\paragraph{Premises.}
The particles are fermions in a finite volume. A coordinate $x=(\mathbf r,\sigma)$ comprises position and spin, $\int dx$ includes the spin sum, and $\delta(x-x')$ includes a Kronecker delta in spin. The field operators obey
\begin{equation}\label{eq:car}
\{\psi(x),\psi^\dagger(x')\}=\delta(x-x'),\qquad
\{\psi(x),\psi(x')\}=\{\psi^\dagger(x),\psi^\dagger(x')\}=0 .
\end{equation}
The density operator is $\hat n(x)=\psi^\dagger(x)\psi(x)$ and the number operator is $\hat N=\int dx\,\hat n(x)$. The Hamiltonian $\hat H$ is independent of time and commutes with $\hat N$. Averages $\langle\cdots\rangle$ are taken with a statistical operator $\hat\rho$ that commutes with both and has finite $\langle\hat N^2\rangle$. These premises admit an eigenstate of fixed particle number, a canonical ensemble and a grand canonical ensemble. We write
\begin{equation}\label{eq:moments}
\bar N=\langle\hat N\rangle>0,\qquad
\operatorname{Var}N=\langle\hat N^2\rangle-\bar N^2 ,
\end{equation}
and use the plain letter $N$ when the particle number is sharp.

\paragraph{The conventions that fix the sign.}
Let $1$ stand for $(x_1,t_1)$, with $\psi(1)=e^{i\hat Ht_1/\hbar}\psi(x_1)e^{-i\hat Ht_1/\hbar}$. The symbol $\mathcal T$ puts later times to the left and multiplies by the sign of the permutation needed. The Green's functions are defined by
\begin{equation}\label{eq:G1}
G(1,1')=-i\,\langle\mathcal T\,\psi(1)\psi^\dagger(1')\rangle ,
\end{equation}
\begin{equation}\label{eq:G2}
G_2(1,2;1',2')=(-i)^2\,\langle\mathcal T\,\psi(1)\psi(2)\psi^\dagger(2')\psi^\dagger(1')\rangle .
\end{equation}
The primed operators stand in reversed order, and interchanging them would reverse the sign of $G_2$. For a fixed order of the operators, the averages are taken to be continuous in the times, as distributions in the coordinates. The one-particle density matrix, the density and the pair density are
\begin{equation}\label{eq:gamma}
\gamma(x,x')=\langle\psi^\dagger(x')\psi(x)\rangle,\qquad n(x)=\gamma(x,x),
\end{equation}
\begin{equation}\label{eq:n2}
n_2(x_1,x_2)=\langle\psi^\dagger(x_1)\psi^\dagger(x_2)\psi(x_2)\psi(x_1)\rangle .
\end{equation}

\paragraph{Why this average counts pairs.}
In a pure state, Eq.~\eqref{eq:n2} is the squared norm of the vector $\psi(x_2)\psi(x_1)|\Psi\rangle$, so $n_2\ge0$, and mixing states preserves the inequality. Acting on a normalised antisymmetric wave function of $N$ particles, $\psi(x_1)$ fixes one argument at $x_1$ and supplies a factor $\sqrt N$. The second annihilator fixes another argument and supplies $\sqrt{N-1}$. Hence
\begin{equation}\label{eq:wave}
n_2(x_1,x_2)=N(N-1)\int dx_3\cdots dx_N\,|\Psi(x_1,x_2,x_3,\dots,x_N)|^2 .
\end{equation}
This is the probability density for two labelled particles, multiplied by the number of ordered pairs of distinct particles. Each unordered pair is therefore counted twice.

\paragraph{Where the minus sign comes from.}
Put $t_1=t_2=t$, and let $1^+$ and $2^+$ carry the common time $t+\eta$, with $\eta\to0$ from above. In the one-particle function, time ordering moves the creation operator past one annihilator, which costs one sign:
\begin{equation}\label{eq:Geq}
G(1,2^+)=(-i)(-1)\langle\psi^\dagger(x_2)\psi(x_1)\rangle=i\,\gamma(x_1,x_2),\qquad
G(1,1^+)=i\,n(x_1).
\end{equation}
In the two-particle function, each of two creation operators moves past two annihilators. These four transpositions give the factor $(-1)^4=1$:
\begin{equation}\label{eq:order}
\mathcal T\,\psi(1)\psi(2)\psi^\dagger(2^+)\psi^\dagger(1^+)
=\psi^\dagger(2^+)\psi^\dagger(1^+)\psi(1)\psi(2).
\end{equation}
No rule is needed for the order within either equal-time pair, because by Eq.~\eqref{eq:car} an interchange there produces the same sign that $\mathcal T$ assigns to it. As $\eta\to0$ all four operators refer to the time $t$, which drops out of the average since $\hat\rho$ commutes with $\hat H$. Interchanging the two creators and also the two annihilators brings Eq.~\eqref{eq:order} to the order of Eq.~\eqref{eq:n2} with no net sign. The factor that remains is $(-i)^2=-1$, so
\begin{equation}\label{eq:main}
n_2(x_1,x_2)=-\,G_2(1,2;1^+,2^+)\big|_{t_1=t_2}.
\end{equation}

\paragraph{The order of the limits is part of the formula.}
Equation~\eqref{eq:main} was obtained with both creation times later than both annihilation times. Suppose instead that $\eta\to0$ is taken first at $t_2>t_1$, and that $t_2\to t_1$ follows. The ordered product is then $\psi^\dagger(2^+)\psi(2)\psi^\dagger(1^+)\psi(1)$, which differs from Eq.~\eqref{eq:order} by two further transpositions. In this limit $-G_2$ tends to $\langle\hat n(x_2)\hat n(x_1)\rangle$. Anticommuting the two middle operators with Eq.~\eqref{eq:car} gives
\begin{equation}\label{eq:contact}
\langle\hat n(x_2)\hat n(x_1)\rangle=n_2(x_1,x_2)+\delta(x_1-x_2)\,n(x_1).
\end{equation}
The two limits agree for $x_1\ne x_2$, but their double integrals differ by $\bar N$. The contact term counts each particle as paired with itself.

\paragraph{Where the ``minus one'' in the normalisation comes from.}
The identity $[AB,C]=A\{B,C\}-\{A,C\}B$ and Eq.~\eqref{eq:car} give $[\hat N,\psi(x)]=-\psi(x)$, that is, $\hat N\psi(x)=\psi(x)(\hat N-1)$. Integration of Eq.~\eqref{eq:n2} over $x_2$ turns the two inner operators into $\hat N$, which acts after one particle has been removed:
\begin{equation}\label{eq:partial}
\int dx_2\,n_2(x_1,x_2)=\langle\psi^\dagger(x_1)\hat N\psi(x_1)\rangle
=\langle\hat n(x_1)(\hat N-1)\rangle .
\end{equation}
The second integration gives
\begin{equation}\label{eq:sum}
\int dx_1dx_2\,n_2=\langle\hat N(\hat N-1)\rangle=\bar N(\bar N-1)+\operatorname{Var}N .
\end{equation}
For a sharp particle number, Eq.~\eqref{eq:partial} reduces to $(N-1)\,n(x_1)$ and Eq.~\eqref{eq:sum} to $N(N-1)$, in agreement with Eq.~\eqref{eq:wave}. When the number fluctuates, replacing $N$ by $\bar N$ in $N(N-1)$ misses the variance. No property of the interaction other than number conservation has entered.

\paragraph{Why the occupation numbers lie between zero and one.}
By Eq.~\eqref{eq:gamma}, $\gamma$ is the kernel of a Hermitian, non-negative operator with the finite trace $\operatorname{Tr}\gamma=\bar N$, where $\operatorname{Tr}$ runs over the one-particle space. The spectral theorem then provides a complete orthonormal set of eigenfunctions, the natural orbitals $\varphi_k$:
\begin{equation}\label{eq:natural}
\gamma(x,x')=\sum_k f_k\,\varphi_k(x)\varphi_k^*(x'),\qquad \sum_k f_k=\bar N .
\end{equation}
Expand $\psi(x)=\sum_k\varphi_k(x)a_k$ and define $\hat N_k=a_k^\dagger a_k$, so that $f_k=\langle\hat N_k\rangle$. Decompose $\hat\rho=\sum_s w_s|\Phi_s\rangle\langle\Phi_s|$ with positive weights $w_s$. Since $a_ka_k^\dagger=1-\hat N_k$,
\begin{equation}\label{eq:bounds}
f_k=\sum_s w_s\,\|a_k\Phi_s\|^2,\qquad
1-f_k=\sum_s w_s\,\|a_k^\dagger\Phi_s\|^2 .
\end{equation}
Both sums are non-negative, which proves $0\le f_k\le1$.

\paragraph{The two factorised forms at equal times.}
The Hartree product and the antisymmetrised, or Hartree--Fock, product are defined by
\begin{equation}\label{eq:GH}
G_2^{\mathrm H}(1,2;1',2')=G(1,1')\,G(2,2'),
\end{equation}
\begin{equation}\label{eq:GA}
G_2^{\mathrm A}(1,2;1',2')=G(1,1')\,G(2,2')-G(1,2')\,G(2,1').
\end{equation}
Here $G$ is the Green's function of the state under consideration, which need not be a mean-field state. Apply the prescription of Eq.~\eqref{eq:main} to each form. By Eq.~\eqref{eq:Geq} every product of two $G$'s carries $i^2=-1$, which cancels the minus sign in front. With $\gamma(x_2,x_1)=\gamma^*(x_1,x_2)$ the results are
\begin{equation}\label{eq:n2H}
n_2^{\mathrm H}(x_1,x_2)=n(x_1)\,n(x_2),
\end{equation}
\begin{equation}\label{eq:n2A}
n_2^{\mathrm A}(x_1,x_2)=n(x_1)\,n(x_2)-|\gamma(x_1,x_2)|^2 .
\end{equation}
At $x_1=x_2$ the second form vanishes, as the antisymmetry of $\Psi$ in Eq.~\eqref{eq:wave} demands. The first takes the value $n(x_1)^2$ there.

\paragraph{What the factorised forms integrate to.}
The Hartree product separates into two integrals of the density:
\begin{equation}\label{eq:sumH}
\int dx_1dx_2\,n_2^{\mathrm H}=\bar N^2 .
\end{equation}
For a sharp number this exceeds $N(N-1)$ by $N$, one self-pair for each particle. In the exchange term, the integral over $x_2$ is an operator product and the integral over $x_1$ is a trace:
\begin{equation}\label{eq:trace}
\int dx_1dx_2\,\gamma(x_1,x_2)\gamma(x_2,x_1)=\operatorname{Tr}\gamma^2=\sum_k f_k^2 .
\end{equation}
Subtracting this from Eq.~\eqref{eq:sumH}, and adding and subtracting $\operatorname{Tr}\gamma=\bar N$, gives
\begin{equation}\label{eq:sumA}
\int dx_1dx_2\,n_2^{\mathrm A}=\bar N^2-\operatorname{Tr}\gamma^2=\bar N(\bar N-1)+D ,
\end{equation}
where
\begin{equation}\label{eq:D}
D=\operatorname{Tr}(\gamma-\gamma^2)=\sum_k f_k(1-f_k).
\end{equation}
We call $D$ the deficit: the exchange term removes $\bar N-D$ pairs instead of $\bar N$. A deficit in the exchange term is thus an excess in the pair count.

\paragraph{Why idempotency is necessary as well as sufficient.}
By Eq.~\eqref{eq:bounds} no term of Eq.~\eqref{eq:D} is negative, so the terms cannot cancel. The sum vanishes if and only if each $f_k$ is $0$ or $1$, which is the statement $\gamma^2=\gamma$:
\begin{equation}\label{eq:iff}
\int dx_1dx_2\,n_2^{\mathrm A}=\bar N(\bar N-1)
\quad\Longleftrightarrow\quad \gamma^2=\gamma .
\end{equation}
This condition also fixes the state. If $f_k=0$, Eq.~\eqref{eq:bounds} forces $a_k\Phi_s=0$ for every $s$, so orbital $k$ is empty in each member of the mixture. If $f_k=1$, it forces $a_k^\dagger\Phi_s=0$, so the orbital is filled in each member. The orbitals are complete, and every $\Phi_s$ is therefore the same Slater determinant up to a phase. Conversely, the density matrix of a determinant is the projector on its occupied orbitals, and a projector is idempotent.

\paragraph{What the factorisation leaves out.}
The operator $\hat N_k$ has eigenvalues $0$ and $1$, so $\hat N_k^2=\hat N_k$ and its variance is $f_k(1-f_k)$ in any state. The deficit is thus the sum of the variances of the individual natural-orbital occupations. The variance of $\hat N=\sum_k\hat N_k$ contains their covariances as well. Subtracting Eq.~\eqref{eq:sumA} from Eq.~\eqref{eq:sum} isolates them:
\begin{equation}\label{eq:cov}
\int dx_1dx_2\,\bigl(n_2-n_2^{\mathrm A}\bigr)=\operatorname{Var}N-D
=\sum_{k\ne l}\bigl(\langle\hat N_k\hat N_l\rangle-f_kf_l\bigr).
\end{equation}
The antisymmetrised product therefore has the correct normalisation if and only if $\operatorname{Var}N=D$. At sharp particle number, the part of the pair density beyond Eq.~\eqref{eq:n2A} must integrate to $-D$.

\paragraph{A sharp number does not make the deficit vanish.}
Take two particles in four orthonormal spin orbitals, in the state
\begin{equation}\label{eq:two}
|\Psi\rangle=\bigl(\sqrt{1-p}\;a_1^\dagger a_2^\dagger+\sqrt p\;a_3^\dagger a_4^\dagger\bigr)|0\rangle,
\qquad 0\le p\le1 .
\end{equation}
The two determinants differ in two orbitals, so no one-particle operator connects them, and $\gamma$ is diagonal with occupations $1-p$, $1-p$, $p$, $p$. Equation~\eqref{eq:D} gives $D=4p(1-p)$. The pair density integrates to $2$, the Hartree product to $4$, and the antisymmetrised product to $2+4p(1-p)$. The last agrees with the first at $p=0$ and $p=1$, where the state is a single determinant.

\paragraph{Why the factorisation holds for free fermions in the grand canonical ensemble.}
Let $\hat H=\sum_k\varepsilon_k\hat N_k$, and let $\hat\rho$ be proportional to $\exp[-(\hat H-\mu\hat N)/k_BT]$ at temperature $T>0$ and chemical potential $\mu$. The $\hat N_k$ commute, so $\hat\rho$ is a product of one factor for each orbital. The occupations are then independent random variables. Their means follow from the two weights $1$ and $e^{-(\varepsilon_k-\mu)/k_BT}$ of the empty and the filled orbital:
\begin{equation}\label{eq:fermi}
f_k=\frac{1}{e^{(\varepsilon_k-\mu)/k_BT}+1}.
\end{equation}
Because $\hat\rho$ is diagonal in the occupations, a product of operators has zero average unless it refills the orbitals that it empties. This makes $\gamma$ diagonal, so the energy eigenfunctions are natural orbitals. For four operators with $i\ne j$ it leaves two cases, $(k,l)=(i,j)$ and $(k,l)=(j,i)$, in which $a_i^\dagger a_j^\dagger a_la_k$ equals $+\hat N_i\hat N_j$ and $-\hat N_i\hat N_j$ respectively. Independence then gives
\begin{equation}\label{eq:wick}
\langle a_i^\dagger a_j^\dagger a_la_k\rangle=f_if_j\,(\delta_{ik}\delta_{jl}-\delta_{il}\delta_{jk}),
\end{equation}
which also holds for $i=j$, where both sides vanish. Multiply by $\varphi_i^*(x_1)\varphi_j^*(x_2)\varphi_l(x_2)\varphi_k(x_1)$ and sum over all four indices. The left side becomes Eq.~\eqref{eq:n2}. By Eq.~\eqref{eq:natural}, the first term on the right becomes $n(x_1)n(x_2)$ and the second becomes $-|\gamma(x_1,x_2)|^2$. Hence $n_2=n_2^{\mathrm A}$ at every pair of points. The same argument covers a single determinant, whose occupations are sharp and therefore independent.

\paragraph{Why the deficit is then the number variance.}
Independent occupations have no covariances, so the right side of Eq.~\eqref{eq:cov} is zero. Differentiation of Eq.~\eqref{eq:fermi} gives $k_BT\,\partial f_k/\partial\mu=f_k(1-f_k)$, and summing over the orbitals at fixed volume $V$ yields
\begin{equation}\label{eq:var}
D=\operatorname{Var}N=k_BT\left(\frac{\partial\bar N}{\partial\mu}\right)_{T,V}.
\end{equation}
The excess over $\bar N(\bar N-1)$ in Eq.~\eqref{eq:sumA} is here the amount that Eq.~\eqref{eq:sum} requires. The choice of ensemble matters for this conclusion. In a canonical ensemble at $T>0$ with more orbitals than particles, each orbital is filled in some determinants of positive weight and empty in others. Then $D>0$ while $\operatorname{Var}N=0$, and Eq.~\eqref{eq:cov} shows that $n_2\ne n_2^{\mathrm A}$ even without interaction.

\paragraph{The same statement for the hole around a particle.}
Where $n(x_1)>0$, define the hole as the conditional density minus the unconditional one, $h(x_1,x_2)=n_2(x_1,x_2)/n(x_1)-n(x_2)$. Its content, averaged over the reference point with the weight $n(x_1)/\bar N$, follows from Eq.~\eqref{eq:sum}:
\begin{equation}\label{eq:hole}
Q=\frac1{\bar N}\int dx_1dx_2\,n(x_1)\,h(x_1,x_2)=-1+\frac{\operatorname{Var}N}{\bar N}.
\end{equation}
The Hartree product gives $h=0$. The antisymmetrised product gives the exchange hole $-|\gamma(x_1,x_2)|^2/n(x_1)$, whose averaged content is, by Eq.~\eqref{eq:trace},
\begin{equation}\label{eq:xhole}
Q^{\mathrm A}=-\frac{\operatorname{Tr}\gamma^2}{\bar N}=-1+\frac{D}{\bar N}.
\end{equation}
Thus $D/\bar N$ is the fraction of a particle by which the exchange hole falls short of holding one whole particle.

\paragraph{From the orbital sum to an integral.}
Take free electrons of mass $m$ in a periodic cube of volume $V$, in the grand canonical ensemble, with total density $n=\bar N/V$. The orbitals are plane waves with two spin states and energy $\tfrac12\hbar^2k^2/m$. Translation invariance and spin symmetry make the content of the hole the same for every $x_1$, so Eq.~\eqref{eq:xhole} applies to each reference point. As a further premise we take the bulk limit, replacing the orbital sum by $V\sum_\sigma\int d^3k/(2\pi)^3$. Define
\begin{equation}\label{eq:scales}
k_F=(3\pi^2n)^{1/3},\qquad E_F=\frac12\,\frac{\hbar^2k_F^2}{m},\qquad
\theta=\frac{k_BT}{E_F},\qquad y=\frac{\mu}{E_F}.
\end{equation}
With $u=k^2/k_F^2$ the orbital sum becomes $\tfrac32\bar N\int_0^\infty du\,\sqrt u$, and the occupation is $f(u)=1/(e^{(u-y)/\theta}+1)$. The particle number and the deficit then obey
\begin{equation}\label{eq:number}
1=\frac32\int_0^\infty du\,\sqrt u\,f(u),
\end{equation}
\begin{equation}\label{eq:Dint}
\frac{D}{\bar N}=\frac32\int_0^\infty du\,\sqrt u\,f(1-f)
=\frac{3\theta}{4}\int_0^\infty\frac{du}{\sqrt u}\,f(u).
\end{equation}
The last step uses $f(1-f)=-\theta\,df/du$ and an integration by parts. The boundary term $\sqrt u\,f$ vanishes at both ends.

\paragraph{The shift of the chemical potential enters the correction.}
For $\theta\ll y$, and for a function $A(u)$ that is integrable at the origin, smooth for $u>0$ and bounded by a power at large $u$, the Sommerfeld expansion reads
\begin{equation}\label{eq:somm}
\int_0^\infty du\,A(u)f(u)=\int_0^y du\,A(u)+\frac{\pi^2\theta^2}{6}A'(y)+O(\theta^4).
\end{equation}
Applied to Eq.~\eqref{eq:number}, it gives $1=y^{3/2}+(\pi^2\theta^2/8)\,y^{-1/2}+O(\theta^4)$. Expanding about $y=1$ and solving,
\begin{equation}\label{eq:mu}
y=1-\frac{\pi^2}{12}\theta^2+O(\theta^4).
\end{equation}
Applied to the last integral of Eq.~\eqref{eq:Dint}, it gives $D/\bar N=\tfrac32\theta\,[\,y^{1/2}-(\pi^2\theta^2/24)\,y^{-3/2}+O(\theta^4)]$. By Eq.~\eqref{eq:mu}, the term $y^{1/2}$ contributes a second $-\pi^2\theta^2/24$ to the bracket, so
\begin{equation}\label{eq:final}
\frac{D}{\bar N}=\frac{\operatorname{Var}N}{\bar N}
=\frac32\,\theta\left[1-\frac{\pi^2}{12}\theta^2+O(\theta^4)\right].
\end{equation}
The leading term of $D$ is $k_BT$ times the density of states at the Fermi energy, $3\bar N/2E_F$. As $T\to0$ at fixed density, $D/\bar N$ tends to zero and the content of the hole tends to $-1$.

\paragraph{Numbers for a free-electron metal.}
Model a piece of a metal line as non-interacting electrons with an assumed density $n=25\ \mathrm{nm}^{-3}$ and an assumed mass equal to the free-electron mass; the results belong to this model. The piece is a periodic cube of side $100$~nm, treated in the bulk limit, which exchanges electrons with a reservoir at $T=300$~K. It holds $\bar N=2.50 \times 10^{7}$ electrons on average. Equation~\eqref{eq:scales} gives $k_F=9.05\ \mathrm{nm}^{-1}$, $E_F=3.12$~eV and $\theta=0.00829$. Equations~\eqref{eq:final} and \eqref{eq:xhole} then yield
\begin{equation}\label{eq:values}
\frac{D}{\bar N}=0.0124,\qquad Q^{\mathrm A}=Q=-0.9876.
\end{equation}
With $y$ from Eq.~\eqref{eq:mu}, numerical quadrature satisfies Eq.~\eqref{eq:number} and reproduces this $D/\bar N$ from Eq.~\eqref{eq:Dint}, both to better than one part in a million.

The Sommerfeld expansion that leads from Eq.~\eqref{eq:Dint} to Eq.~\eqref{eq:final} is tested in the figure, which shows $D/\bar N$ against $\theta$ at fixed density, with $y$ solved from Eq.~\eqref{eq:number} at each temperature for the full integral. The model metal, at $\theta=0.00829$, lies well inside the range where the shortfall of the exchange hole grows as $\tfrac32\theta$. As $\theta$ approaches $1$, the leading term overshoots and the corrected form turns downward, while the full result keeps rising and stays below the bound $D=\bar N$ that follows from Eq.~\eqref{eq:D}.

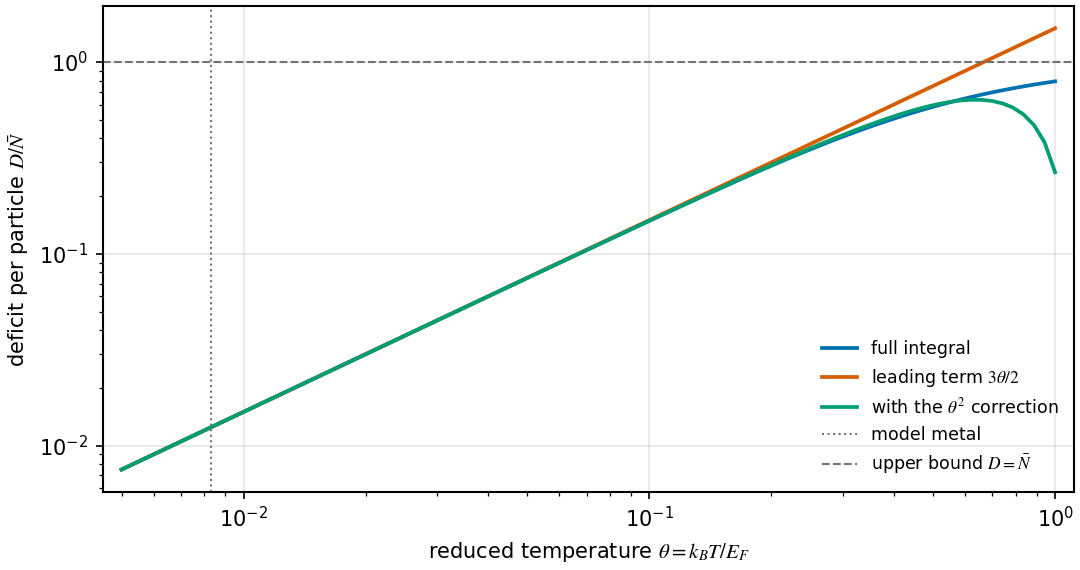

The Hartree product integrates to $\bar N(\bar N-1)$ plus $2.50 \times 10^{7}$ ordered pairs. The exchange term removes $\operatorname{Tr}\gamma^2=2.469 \times 10^{7}$ of these and leaves $D=3.11 \times 10^{5}$. This remainder is the number variance, and corresponds to a root-mean-square fluctuation of $558$ electrons. Relative to $\bar N(\bar N-1)$ it is a fraction $4.97 \times 10^{-10}$, which decreases as $1/(\bar N-1)$ when the volume grows at fixed density and temperature. The shortfall of the hole is independent of the volume: around each electron of the model, the exchange hole lacks $1.24$ per cent of one electron.